# Two atoms and a geometric mean

**Student:** The claim is that atoms in a molecule share one electronegativity, the geometric mean of their starting values. Why not the arithmetic mean?

**Lecturer:** Let two atoms decide. Take AX, a model fragment in an etch plasma, with A an atom from the etched film and X a halogen. Atom $i$ has nuclear charge number $Z_i$ and a continuous electron number $N_i$. Its charge, in units of the elementary charge, is $q_i=Z_i-N_i$. Electronegativity is an energy,

$$\chi_i=-\frac{dE_i}{dN_i}=\frac{dE_i}{dq_i}.$$

The premise is exponential decay with electron number,

$$\chi_i(N_i)=\chi_i^0\,e^{-\gamma(N_i-Z_i)}=\chi_i^0\,e^{\gamma q_i},$$

with $\chi_i^0>0$ for the neutral atom and the same $\gamma>0$ for both atoms. The molecular energy is the sum of the atomic energies, without an interaction term. The law is taken to hold for every charge used below.

For numbers, I assume $\chi_\mathrm{A}^0$ = 4 eV, $\chi_\mathrm{X}^0$ = 9 eV and $\gamma$ = 2.2.

**Student:** You haven't said why the electronegativities should become equal.

**Lecturer:** Minimise the energy. Integrating $\chi_i$ over $q_i$ from the neutral atom gives $(\chi_i^0/\gamma)(e^{\gamma q_i}-1)$. If the total charge is $Q$, then $q_\mathrm{X}=Q-q_\mathrm{A}$, and relative to the neutral atoms

$$\Delta E=\frac{\chi_\mathrm{A}^0}{\gamma}\left(e^{\gamma q_\mathrm{A}}-1\right)+\frac{\chi_\mathrm{X}^0}{\gamma}\left(e^{\gamma(Q-q_\mathrm{A})}-1\right).$$

Its derivative is

$$\frac{d\Delta E}{dq_\mathrm{A}}=\chi_\mathrm{A}^0e^{\gamma q_\mathrm{A}}-\chi_\mathrm{X}^0e^{\gamma(Q-q_\mathrm{A})}=\chi_\mathrm{A}-\chi_\mathrm{X}.$$

It vanishes when the electronegativities are equal. The second derivative, $\gamma(\chi_\mathrm{A}+\chi_\mathrm{X})$, is positive, so this point is the minimum.

**Student:** Then I can solve it. Setting the derivative to zero gives $e^{2\gamma q_\mathrm{A}}=e^{\gamma Q}\chi_\mathrm{X}^0/\chi_\mathrm{A}^0$, so

$$q_\mathrm{A}=\frac Q2+\frac{1}{2\gamma}\ln\frac{\chi_\mathrm{X}^0}{\chi_\mathrm{A}^0},\qquad
\chi_\mathrm{mol}=\chi_\mathrm{A}^0e^{\gamma q_\mathrm{A}}=\sqrt{\chi_\mathrm{A}^0\chi_\mathrm{X}^0}\;e^{\gamma Q/2}.$$

**Lecturer:** There is your geometric mean. The model gives:

| $Q$ | $\chi_\mathrm{mol}$ (eV) | $q_\mathrm{A}$ | $q_\mathrm{X}$ |
|---|---|---|---|
| 0 | 6 | 0.184 | −0.184 |
| +1 | 18.0 | 0.684 | 0.316 |
| −1 | 2.00 | −0.316 | −0.684 |

**Student:** The ions look wrong. Going from $Q=0$ to $Q=+1$, each atom loses half an electron. But X started out more electronegative. Shouldn't A supply more of the charge?

**Lecturer:** X has already used that advantage in the neutral molecule. What matters now is how steeply each electronegativity rises:

$$\frac{d\chi_i}{dq_i}=\gamma\chi_i.$$

At equalisation $\chi_\mathrm{A}=\chi_\mathrm{X}$, so the slopes are equal too. A small extra charge therefore divides equally. Both electronegativities grow by the same factor and stay equal, so the next small charge also divides equally.

**Student:** Let me attack the mean itself. For small charges I replace $e^{\gamma q_i}$ by $1+\gamma q_i$. In the neutral molecule, equalisation then gives $q_i=(\chi_\mathrm{mol}/\chi_i^0-1)/\gamma$. The charges sum to zero, so

$$\chi_\mathrm{lin}=\frac{2\chi_\mathrm{A}^0\chi_\mathrm{X}^0}{\chi_\mathrm{A}^0+\chi_\mathrm{X}^0}.$$

That is the harmonic mean, 5.54 eV, not 6 eV.

**Lecturer:** Your algebra is right, but it solves a different law. Write $\delta=\ln(\chi_\mathrm{X}^0/\chi_\mathrm{A}^0)$. Dividing your result by the geometric mean gives

$$\frac{\chi_\mathrm{lin}}{\sqrt{\chi_\mathrm{A}^0\chi_\mathrm{X}^0}}=\frac{1}{\cosh(\delta/2)}=1-\frac{\delta^2}{8}+\dots$$

The two means agree to first order in $\delta$ and part at second order. Your straight lines keep the slopes $\gamma\chi_i^0$ of the neutral atoms, which differ. The exponentials bring the slopes together as charge flows.

The exponential curves cross at the geometric mean, 6 eV, while your straight lines cross lower, at the harmonic mean, 5.54 eV. Both pairs show the electronegativities of A and X against $q_\mathrm{A}$ in the neutral molecule, with $\chi_\mathrm{A}^0$ = 4 eV, $\chi_\mathrm{X}^0$ = 9 eV and $\gamma$ = 2.2 held fixed.

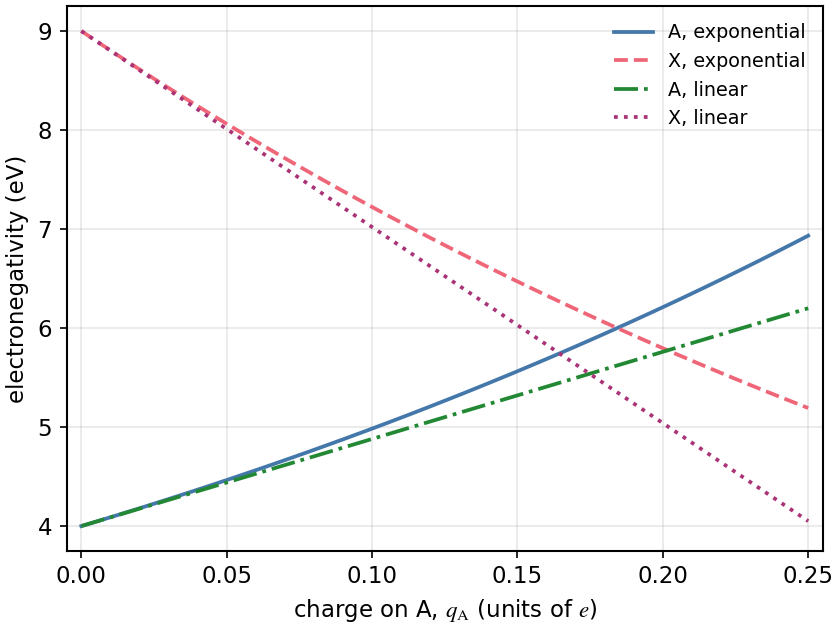

**Student:** So the arithmetic mean has no role at all?

**Lecturer:** It has one in the energy. Put the neutral solution into $\Delta E$:

$$\Delta E_\mathrm{min}=-\frac{2}{\gamma}\left(\frac{\chi_\mathrm{A}^0+\chi_\mathrm{X}^0}{2}-\sqrt{\chi_\mathrm{A}^0\chi_\mathrm{X}^0}\right)=-\frac{\left(\sqrt{\chi_\mathrm{X}^0}-\sqrt{\chi_\mathrm{A}^0}\right)^2}{\gamma}.$$

The gap between the two means fixes the energy released by charge transfer. Here $\Delta E_\mathrm{min}$ = −0.455 eV.

**Student:** Two atoms may be a special case. Add a second X to make neutral AX₂. The fragment AX has 6 eV and the new atom has 9 eV. Their geometric mean is 7.35 eV. Is that the answer?

**Lecturer:** No, because AX and X do not respond to charge with the same exponent. You found that AX with charge $Q_1$ has electronegativity $\sqrt{\chi_\mathrm{A}^0\chi_\mathrm{X}^0}\,e^{\gamma Q_1/2}$. Its exponent is $\gamma/2$, while that of the new atom is $\gamma$. At the common value $\chi_\mathrm{mol}$,

$$Q_1=\frac{2}{\gamma}\ln\frac{\chi_\mathrm{mol}}{\sqrt{\chi_\mathrm{A}^0\chi_\mathrm{X}^0}},\qquad q=\frac1\gamma\ln\frac{\chi_\mathrm{mol}}{\chi_\mathrm{X}^0}.$$

Now require $Q_1+q=0$.

**Student:** The fragment counts twice:

$$\chi_\mathrm{mol}^3=\left(\sqrt{\chi_\mathrm{A}^0\chi_\mathrm{X}^0}\right)^2\chi_\mathrm{X}^0=\chi_\mathrm{A}^0(\chi_\mathrm{X}^0)^2.$$

So $\chi_\mathrm{mol}$ = 6.87 eV. It is a geometric mean over atoms, not over fragments.

**Lecturer:** Yes. The charge on A is 0.246, and each X carries −0.123. Now treat $n$ atoms at once. Minimising the summed energy at fixed total charge again makes every $\chi_i$ equal to one value, $\chi_\mathrm{mol}$. Inverting the exponential law gives

$$q_i=\frac1\gamma\ln\frac{\chi_\mathrm{mol}}{\chi_i^0}.$$

Charge conservation, $\sum_i q_i=Q$, then requires

$$n\ln\chi_\mathrm{mol}-\sum_{i=1}^n\ln\chi_i^0=\gamma Q,$$

where each $\chi$ inside a logarithm is measured in the same energy unit. Hence

$$\boxed{\chi_\mathrm{mol}=\left(\prod_{i=1}^n\chi_i^0\right)^{1/n}e^{\gamma Q/n}}$$

**Student:** With $n=2$ the root becomes a square root and the exponent becomes $\gamma Q/2$. That matches the two-atom solution for every $Q$. The charge formula gives

$$q_\mathrm{A}=\frac1\gamma\ln\frac{\sqrt{\chi_\mathrm{A}^0\chi_\mathrm{X}^0}\,e^{\gamma Q/2}}{\chi_\mathrm{A}^0}=\frac Q2+\frac1{2\gamma}\ln\frac{\chi_\mathrm{X}^0}{\chi_\mathrm{A}^0},$$

which matches as well. But everything still hangs on the common $\gamma$. What if each atom has its own?

**Lecturer:** Then $q_i=\gamma_i^{-1}\ln(\chi_\mathrm{mol}/\chi_i^0)$, and the same charge sum gives

$$\ln\chi_\mathrm{mol}=\frac{Q+\sum_i\gamma_i^{-1}\ln\chi_i^0}{\sum_i\gamma_i^{-1}}.$$

This is a weighted geometric mean, multiplied by a charge factor. An atom with a small $\gamma_i$ gets a large weight, just as the fragment AX did. Equal $\gamma_i$ make the weights equal and restore the boxed result.

**Student:** And in a neutral molecule with a common $\gamma$, its value drops out of $\chi_\mathrm{mol}$?

**Lecturer:** It does, since $e^{\gamma Q/n}=1$ at $Q=0$. The charges still depend on it: at fixed $\chi_i^0$ they scale as $1/\gamma$. Doubling $\gamma$ halves every charge in the neutral molecule and leaves the shared electronegativity unchanged.